\section{Inferring the nitrogen threshold of a buried Si--SiO$_2$ interface}

\subsection{Equilibrium at the interface}

Silicon, its oxide and nitrogen can form silicon oxynitride by
\begin{equation}
3\,\mathrm{Si}+\mathrm{SiO_2}+2\,\mathrm{N_2}\longrightarrow 2\,\mathrm{Si_2N_2O}.
\label{eq:reaction}
\end{equation}
All reaction quantities below refer to one mole of reaction as written. The solids are pure bulk phases of unit activity, nitrogen is an ideal gas, and stress, interface energy and the pressure dependence of the solids' chemical potentials are left out of the model. With standard pressure $p^\circ$, the reaction Gibbs energy is
\begin{equation}
\Delta_{\mathrm r}G=\Delta G^\circ(T)-2RT\ln\frac{p}{p^\circ},
\label{eq:drive}
\end{equation}
where $p$ is the nitrogen pressure in equilibrium with the interface. Setting $\Delta_{\mathrm r}G=0$ gives the threshold
\begin{equation}
p_{\min}(T)=p^\circ\exp\!\left[\frac{\Delta G^\circ(T)}{2RT}\right].
\label{eq:pmin}
\end{equation}
For $p>p_{\min}$, $\Delta_{\mathrm r}G$ is negative and oxynitride is stable against Si, SiO$_2$ and N$_2$; for $p<p_{\min}$ it decomposes into them.

The competing phase Si$_3$N$_4$ has its own threshold, $p_{\mathrm{nit}}$, from $3\,\mathrm{Si}+2\,\mathrm{N_2}\to\mathrm{Si_3N_4}$. Let $\Delta G_{\mathrm c}^\circ$ belong to $\mathrm{Si_3N_4}+\mathrm{SiO_2}\to2\,\mathrm{Si_2N_2O}$. The two reactions add up to \eqref{eq:reaction}, so
\begin{equation}
\ln\frac{p_{\min}}{p_{\mathrm{nit}}}=\frac{\Delta G_{\mathrm c}^\circ}{2RT}.
\end{equation}
The model takes $\Delta G_{\mathrm c}^\circ<0$. Oxynitride then appears at a lower pressure than nitride.

The interface lies beneath an oxide through which molecular nitrogen diffuses. At the threshold there is no net reaction. With no other nitrogen sink, the steady nitrogen flux is zero and the chemical potential of N$_2$ is uniform through the oxide. The pressure in the annealing gas therefore equals the pressure $p$ that enters \eqref{eq:drive}.

\subsection{Data and inverse problem}

The following threshold pressures are made for the exercise and rounded as data are. Each marks the change from decomposition to growth of oxynitride at the buried interface.

\begin{center}
\begin{tabular}{cc}
\hline
$T_i$ (K) & $p_i$ (Pa)\\
\hline
1123 & 1.6 × 10⁻⁴\\
1148 & 3.4 × 10⁻⁴\\
1173 & 8.6 × 10⁻⁴\\
1198 & 1.9 × 10⁻³\\
1223 & 3.8 × 10⁻³\\
\hline
\end{tabular}
\end{center}

The standard pressure is 10⁵~Pa. The errors of $\ln p_i$ are independent, with zero mean and standard deviation $\sigma=$ 0.08. The task is to find $\Delta H^\circ$, $\Delta S^\circ$ and $\Delta G^\circ(T_0)$ at the annealing temperature $T_0=$ 1173~K, which is 900~$^\circ$C to the nearest degree, with the Celsius zero at 273.15~K.

Take $\Delta H^\circ$ and $\Delta S^\circ$ as constant over the temperature range. Integration of the Gibbs--Helmholtz equation, $\mathrm d(\Delta G^\circ/T)/\mathrm dT=-\Delta H^\circ/T^2$, from $T_0$ to $T$ gives
\begin{equation}
\frac{\Delta G^\circ(T)}{T}=\frac{\Delta G^\circ(T_0)}{T_0}
+\Delta H^\circ\left(\frac1T-\frac1{T_0}\right).
\end{equation}
Insert this into the logarithm of \eqref{eq:pmin} and define $y=\ln(p_{\min}/p^\circ)$ and $x=T_0/T-1$. The model becomes a straight line,
\begin{equation}
y=a+bx,\qquad
a=\frac{\Delta G^\circ(T_0)}{2RT_0},\qquad
b=\frac{\Delta H^\circ}{2RT_0}.
\label{eq:line}
\end{equation}
Since $\Delta G^\circ=\Delta H^\circ-T\Delta S^\circ$, the entropy follows as $\Delta S^\circ=2R(b-a)$.

\subsection{Solution}

For $n=5$ points, let $\bar x$ and $\bar y$ be the means and $S=\sum_i(x_i-\bar x)^2$. Minimising $\sum_i(y_i-a-bx_i)^2$ with respect to $a$ and $b$ yields
\begin{equation}
b=\frac1S\sum_i(x_i-\bar x)y_i,\qquad a=\bar y-b\bar x.
\label{eq:fit}
\end{equation}
The data give $a=$ −18.60 and $b=$ −37.7. Hence
\begin{itemize}
\item $\Delta G^\circ(T_0)$ is -362.9~kJ\,mol$^{-1}$;
\item $\Delta H^\circ$ is −736~kJ\,mol$^{-1}$;
\item $\Delta S^\circ$ is −318~J\,mol$^{-1}$\,K$^{-1}$.
\end{itemize}
The fitted threshold at $T_0$ is 8.3 × 10⁻⁴~Pa. In nitrogen at $p^\circ$, equation \eqref{eq:drive} reduces to $\Delta_{\mathrm r}G=\Delta G^\circ(T_0)<0$, so the inferred parameters place this anneal on the oxynitride side of the threshold.

The sum of squared residuals divided by $\sigma^2$ is 1.5. Its expectation for the stated errors is $n-2=3$. The residuals thus give no sign of scatter beyond $\sigma$.

The threshold pressure rises steeply with temperature, and the five data points lie close to the fitted curve. Plotted are the pressures $p_i$ and $p_{\min}(T)$ on a logarithmic pressure axis, with $\Delta H^\circ$ and $\Delta S^\circ$ fixed at the fitted values of −736~kJ\,mol$^{-1}$ and −318~J\,mol$^{-1}$\,K$^{-1}$. Above the curve oxynitride is stable against Si, SiO$_2$ and N$_2$; below it, oxynitride decomposes into them.

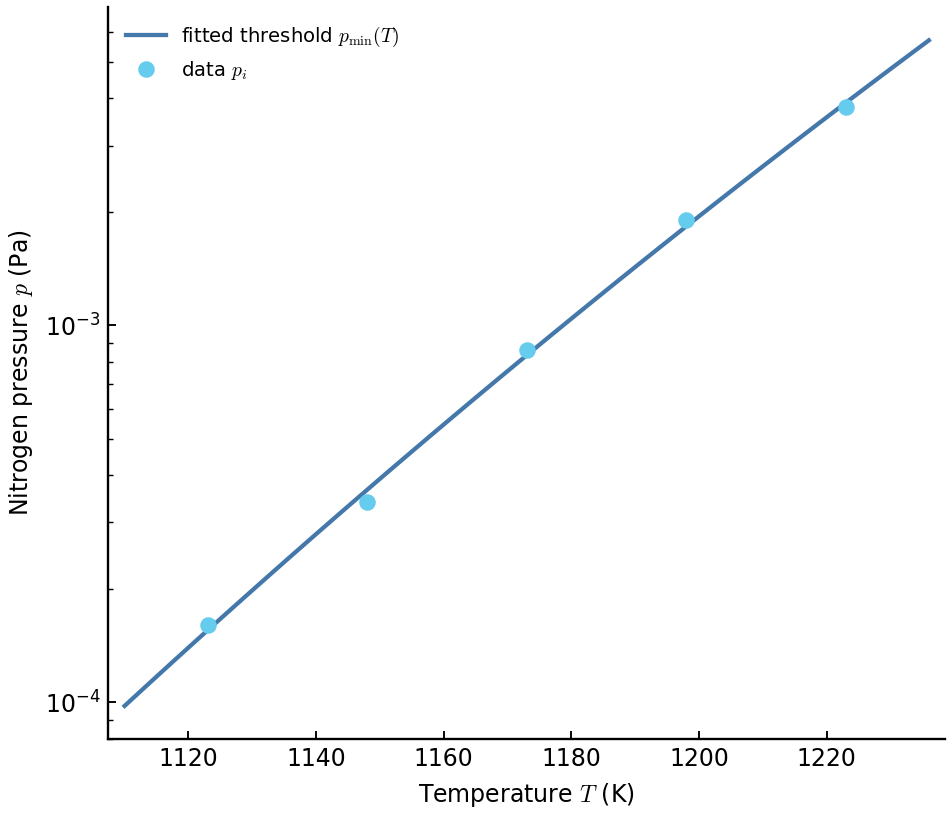

\subsection{How random errors carry through}

The estimates are linear in the data. An error $\delta y_i$ changes them by
\begin{equation}
\delta a=\sum_iA_i\,\delta y_i,\qquad \delta b=\sum_iB_i\,\delta y_i,
\label{eq:weights}
\end{equation}
with
\begin{equation}
A_i=\frac1n-\frac{\bar x(x_i-\bar x)}S,\qquad B_i=\frac{x_i-\bar x}{S}.
\end{equation}
For independent errors of equal variance, the variances are $\sigma^2\sum_iA_i^2$, $\sigma^2\sum_iB_i^2$ and, for the difference $b-a$, $\sigma^2\sum_i(B_i-A_i)^2$. Because $\sum_i(x_i-\bar x)=0$, these sums become
\begin{align}
\sigma_a^2&=\sigma^2\left(\frac1n+\frac{\bar x^2}{S}\right),\qquad
\sigma_b^2=\frac{\sigma^2}{S},\\
\sigma_{b-a}^2&=\sigma^2\left[\frac1n+\frac{(1+\bar x)^2}{S}\right].
\end{align}
Multiplication by $2RT_0$, $2RT_0$ and $2R$, respectively, gives standard uncertainties of 0.70~kJ\,mol$^{-1}$ in $\Delta G^\circ(T_0)$, 23~kJ\,mol$^{-1}$ in $\Delta H^\circ$ and 20~J\,mol$^{-1}$\,K$^{-1}$ in $\Delta S^\circ$. To first order, the relative standard uncertainty of $p_{\min}(T_0)$ is $\sigma_a$, or 3.6\%.

Enthalpy and entropy inherit errors from the same slope. Their covariance is $4R^2T_0\sigma^2(1+\bar x)/S$, and their correlation coefficient is
\begin{equation}
\rho=\frac{1+\bar x}{\sqrt{S/n+(1+\bar x)^2}}.
\end{equation}
Here $\rho=$ 0.99955. Treating the two errors as independent would assign $\Delta G^\circ(T_0)$ an uncertainty of 33~kJ\,mol$^{-1}$, larger than the correct value because the covariance term $-2T_0\,\mathrm{cov}(\Delta H^\circ,\Delta S^\circ)$ is missing.

\subsection{How calibration errors carry through}

The weights satisfy $\sum_iA_i=1$, $\sum_iA_ix_i=0$, $\sum_iB_i=0$ and $\sum_iB_ix_i=1$. Suppose first that every indicated pressure is $f$ times the true one. Then $\delta y_i=\ln f$, and \eqref{eq:weights} gives $\delta a=\ln f$ and $\delta b=0$. Consequently,
\begin{equation}
\delta\Delta G^\circ(T_0)=2RT_0\ln f,\qquad
\delta\Delta H^\circ=0,\qquad
\delta\Delta S^\circ=-2R\ln f.
\end{equation}
For $f=$ 1.05, the Gibbs energy is shifted by 0.95~kJ\,mol$^{-1}$ while the enthalpy is unchanged.

Now suppose that the true temperatures are $T_i+\tau$ while $T_i$ is recorded. To first order in $\tau$, the true abscissa minus the recorded one is $-T_0\tau/T_i^2=-(\tau/T_0)(1+x_i)^2$. Keeping terms up to first order in $x_i$ gives
\begin{equation}
\delta y_i=-\frac{b\tau}{T_0}(1+2x_i),\qquad
\delta a=-\frac{b\tau}{T_0},\qquad
\delta b=-\frac{2b\tau}{T_0}.
\end{equation}
The parameter errors are therefore
\begin{equation}
\delta\Delta G^\circ(T_0)=-\frac{\Delta H^\circ\tau}{T_0},\qquad
\delta\Delta H^\circ=-\frac{2\Delta H^\circ\tau}{T_0}.
\end{equation}
With $\tau=$ 2~K and the fitted enthalpy, they are 1.3 and 2.5~kJ\,mol$^{-1}$. This offset exceeds the random uncertainty of $\Delta G^\circ(T_0)$ but stays below that of $\Delta H^\circ$. For these data, a better temperature calibration thus addresses the larger of these two errors in the threshold at $T_0$, whereas a smaller $\sigma$ or a larger $S$ addresses the larger one in the enthalpy.